\section*{Blocking threshold of a stuffed grain boundary: comments in the margin}

\paragraph{Comment 1. What the network stands for.}
The boundary plane between two barrier grains is modelled as a large square network. Its sites are resting places for a diffusing Cu atom, and its links are the possible jumps between nearest neighbours. The premises are:
\begin{itemize}
\item all sites have the same energy, so a link has the same jump rate $g$ in both directions;
\item the mean occupancy $n_i$ of each site is much smaller than 1, so jumps are not hindered by other Cu atoms;
\item the flow is steady and stays in the boundary plane;
\item each link is plugged with probability $q$, independently of the others, and plugs do not move;
\item an open link has rate $g_0$, and a plugged link has rate $g_1=0$.
\end{itemize}
Here $q$ counts links. It is neither the nitrogen concentration nor the fraction of occupied sites.

The net flow from site $i$ to its neighbour $j$, and its conservation at an interior site, are
\begin{equation}
J_{ij}=g_{ij}(n_i-n_j),\qquad \sum_j J_{ij}=0 .
\label{eq:network}
\end{equation}
These are the equations of a resistor network, with occupancy as potential and jump rate as conductance. For a boundary of length $L$ along the flow and width $W$ across it, define the permeability $P$ by
\begin{equation}
J_{\rm total}=P\,\frac{W}{L}\,\Delta n .
\label{eq:perm}
\end{equation}
With link spacing $a$, a uniform network has $W/a$ parallel rows of $L/a$ links in series. Its permeability is therefore the link rate itself, and the unplugged boundary has $P_0=g_0$.

\paragraph{Comment 2. Where the resistance between neighbours comes from.}
Take an infinite uniform network of rate $g_m$. Feed a flow $I$ into site $A=(0,0)$, remove it at $B=(1,0)$, and choose the solution whose flows vanish far away. A Fourier transform of the conservation law gives
\begin{equation}
g_m\,(4-2\cos k_x-2\cos k_y)\,n_{\mathbf k}=I\,(1-e^{-ik_x}) .
\end{equation}
Transforming back and subtracting the two occupancies, one finds
\begin{equation}
\frac{n_A-n_B}{I}=\frac{1}{g_m}\int_{-\pi}^{\pi}\!\int_{-\pi}^{\pi}
\frac{dk_x\,dk_y}{(2\pi)^2}\,
\frac{1-\cos k_x}{2-\cos k_x-\cos k_y} .
\label{eq:green}
\end{equation}
The integrand lies between 0 and 1, so the integral exists. Exchanging $k_x$ and $k_y$ leaves its value unchanged, while the original and exchanged integrands add up to 1. The integral is therefore $1/2$, and the conductance between neighbours is $2g_m$.

This conductance includes the direct link $AB$, which lies in parallel with all other paths. Without that link, the rest of the network supplies
\begin{equation}
G'=2g_m-g_m=g_m .
\label{eq:rest}
\end{equation}

\paragraph{Comment 3. How one changed link disturbs the field.}
Let the uniform network carry a field with occupancy drop $v$ across each link along the flow. Change the rate of one such link, $AB$, from $g_m$ to $g$. If the old field were kept, the link would carry $gv$ instead of $g_mv$. A surplus $(g_m-g)v$ would then arrive at the upstream site $A$, and an equal amount would be missing at $B$.

Conservation is restored by adding the field produced by a source $(g_m-g)v$ at $A$ and an equal sink at $B$. This added field lives in the changed network, whose conductance between $A$ and $B$ is $g+G'$. With equation \eqref{eq:rest}, the extra drop is
\begin{equation}
\delta=\frac{g_m-g}{g_m+g}\,v,\qquad
v+\delta=\frac{2g_m}{g_m+g}\,v .
\label{eq:delta}
\end{equation}
For $g<g_m$ the drop increases. A fully plugged link, $g=0$, carries twice the mean drop.

\paragraph{Comment 4. The closure, and why it has one form.}
Effective-medium theory treats every link as if it were embedded in a uniform network of rate $g_m$. It then chooses $g_m$ so that the extra drop averages to zero:
\begin{equation}
\left\langle\frac{g_m-g}{g_m+g}\right\rangle=0 .
\label{eq:closure}
\end{equation}
This is an approximation to the random network, because it replaces the actual surroundings of each link by their uniform substitute.

One could instead demand that the mean flow through a link equal $g_mv$. By equation \eqref{eq:delta}, this condition reads
\begin{equation}
\left\langle\frac{2g}{g_m+g}\right\rangle=1 .
\end{equation}
Since $(g_m-g)/(g_m+g)=1-2g/(g_m+g)$, the two demands are the same. Links perpendicular to the mean field have $v=0$ and add no condition.

\paragraph{Comment 5. Solving it without dividing zero by zero.}
If $g_1=0$ is inserted at once, the plugged term becomes $g_m/g_m$, which is undefined at the very value $g_m=0$ that describes blocking. Give the plugs a small leak first. Let $r=g_1/g_0$, with $0<r<1$, and $y=g_m/g_0$. Equation \eqref{eq:closure} becomes
\begin{equation}
(1-q)\frac{y-1}{y+1}+q\,\frac{y-r}{y+r}=0 .
\label{eq:binary}
\end{equation}
Multiplication by $(y+1)(y+r)$ and collection of powers give
\begin{equation}
y^2-(1-r)(1-2q)\,y-r=0 .
\label{eq:quadratic}
\end{equation}
The product of the roots is $-r<0$, so exactly one root is positive:
\begin{equation}
y=\tfrac12\left[(1-r)(1-2q)+\sqrt{(1-r)^2(1-2q)^2+4r}\,\right].
\label{eq:leaky}
\end{equation}
As $r\to0$, the square root tends to $|1-2q|$. Hence
\begin{equation}
\frac{P}{P_0}=
\begin{cases}
1-2q, & 0\le q<\tfrac12,\\[2pt]
0, & \tfrac12\le q\le1 .
\end{cases}
\label{eq:result}
\end{equation}
The limit selects the zero branch above $q=1/2$, where the expression $1-2q$ alone would give a negative permeability.

The approach to this limit is seen by plotting equation \eqref{eq:leaky} against $q$ with the leak ratio held at $r=0.1$, 0.01 and 0.0001. Each curve passes smoothly through $q=1/2$ at a positive permeability. As $r$ decreases, the bend there tightens, and the curves approach the straight fall $1-2q$ on the left and zero on the right.

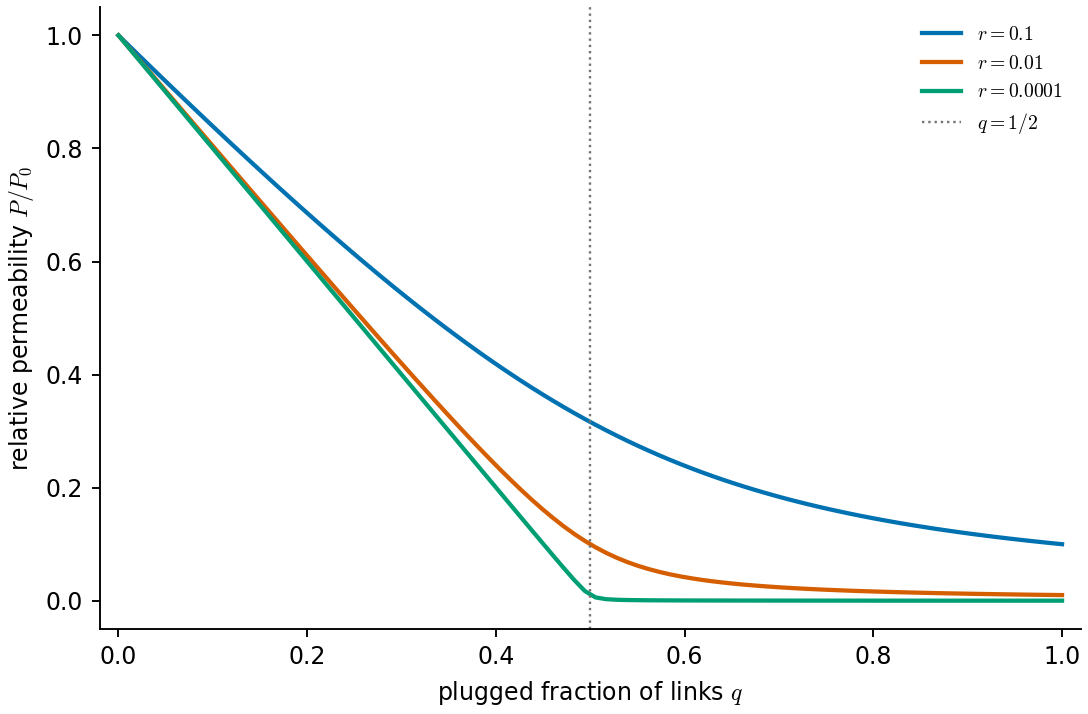

\paragraph{Comment 6. What duality says about the random network itself.}
The next argument does not use the closure. Let $\sigma(q)$ be the permeability of a large random network with a fraction $q$ of links at $g_1>0$ and the rest at $g_0$. The link statistics are unchanged by a quarter turn, so $\sigma$ is the same along both axes.

Assign a number $\psi$ to every square cell, such that the flow through a link equals the difference of $\psi$ between the cells on its two sides. Conservation at the sites makes this assignment consistent. The occupancy drops $J/g$ around each cell must add up to zero. In terms of $\psi$, this is a conservation law on the network of cells, whose links have conductances $1/g$.

The cells again form a square network. Its mean potential drop per link is the original mean flow, and its mean flow is the original mean drop, both turned by a quarter turn. Its permeability is therefore $1/\sigma(q)$. Multiply all its conductances by $g_0g_1$: the values $1/g_0$ and $1/g_1$ become $g_1$ and $g_0$. The result is a network of the original kind, with a fraction $1-q$ of links at $g_1$, so
\begin{equation}
\sigma(q)\,\sigma(1-q)=g_0g_1,\qquad
\sigma(\tfrac12)=\sqrt{g_0g_1} .
\label{eq:duality}
\end{equation}

Now close the leaks. By Rayleigh's monotonicity law, lowering a link conductance cannot raise the permeability. At $q=1/2$ the fully plugged network thus has a permeability no larger than $\sqrt{g_0g_1}$ for every $g_1>0$, which forces it to be zero. Plugging further links keeps it at zero. The random network is blocked for all $q\ge1/2$.

\paragraph{Comment 7. The other half of the threshold.}
Duality has shown that the boundary is blocked at and above $q=1/2$. It remains to show that it conducts below. Kesten's theorem for independent links on the square lattice states that, for $q<1/2$, there is a number $\alpha>0$ such that an $n\times n$ block of sites contains at least $\alpha n$ open crossings with no link in common, with probability tending to 1 as $n\to\infty$.

Let $m\ge\alpha n$ be the number of these crossings, and send a flow $1/m$ along each, so that the total is 1. The block has fewer than $2n^2$ links. Thomson's principle states that the resistance is at most the sum of $J^2/g$ for any unit flow. Hence
\begin{equation}
R\le\frac{2n^2}{m^2g_0}\le\frac{2}{\alpha^2g_0},
\qquad
P\ge\frac{\alpha^2}{2}\,g_0>0 .
\label{eq:thomson}
\end{equation}
The last step uses the fact that, for a large square block, $P$ equals the conductance $1/R$. Together with Comment 6, this places the threshold of the random network at $q_c=1/2$.

\paragraph{Comment 8. The closure under duality.}
Replace every rate in equation \eqref{eq:closure} by its inverse, including $g_m$:
\begin{equation}
\frac{1/g_m-1/g}{1/g_m+1/g}=-\,\frac{g_m-g}{g_m+g} .
\end{equation}
The term changes sign, and a zero average stays zero. The closure therefore respects the duality of the square network. Indeed, the solutions \eqref{eq:leaky} at $q$ and $1-q$ have the product $r$, as equation \eqref{eq:duality} requires. At $q=1/2$ both descriptions give $y=\sqrt r$, which vanishes with the leak.

The threshold of the random network rests on Comments 6 and 7. The linear fall $1-2q$ below it rests on the closure.

\paragraph{Comment 9. Numbers for a stuffed Mo boundary against Cu.}
Apply the network model to a nitrogen-stuffed Mo boundary facing Cu, with a plugged fraction $q=0.35$. Equation \eqref{eq:result} gives
\begin{equation}
\frac{P}{P_0}=1-2q=0.300 .
\end{equation}
Since $q<1/2$, the model boundary still conducts. A further fraction 0.150 of all links would have to be plugged to reach the threshold.

The drops check that $g_m/g_0=1-2q$ solves the closure. A plugged link carries 2 times the mean drop and, by equation \eqref{eq:delta}, an open link carries 0.462 times the mean drop. Weighted with $q$ and $1-q$, these factors average to 1.

If the plugs leak with an assumed rate ratio $r=0.01$, equation \eqref{eq:leaky} raises the result to $P/P_0=0.328$. With the same leak, the permeability ratio at $q=1/2$ is $\sqrt r=0.100$ instead of zero. Complete blocking at the threshold thus requires plugs without a leak.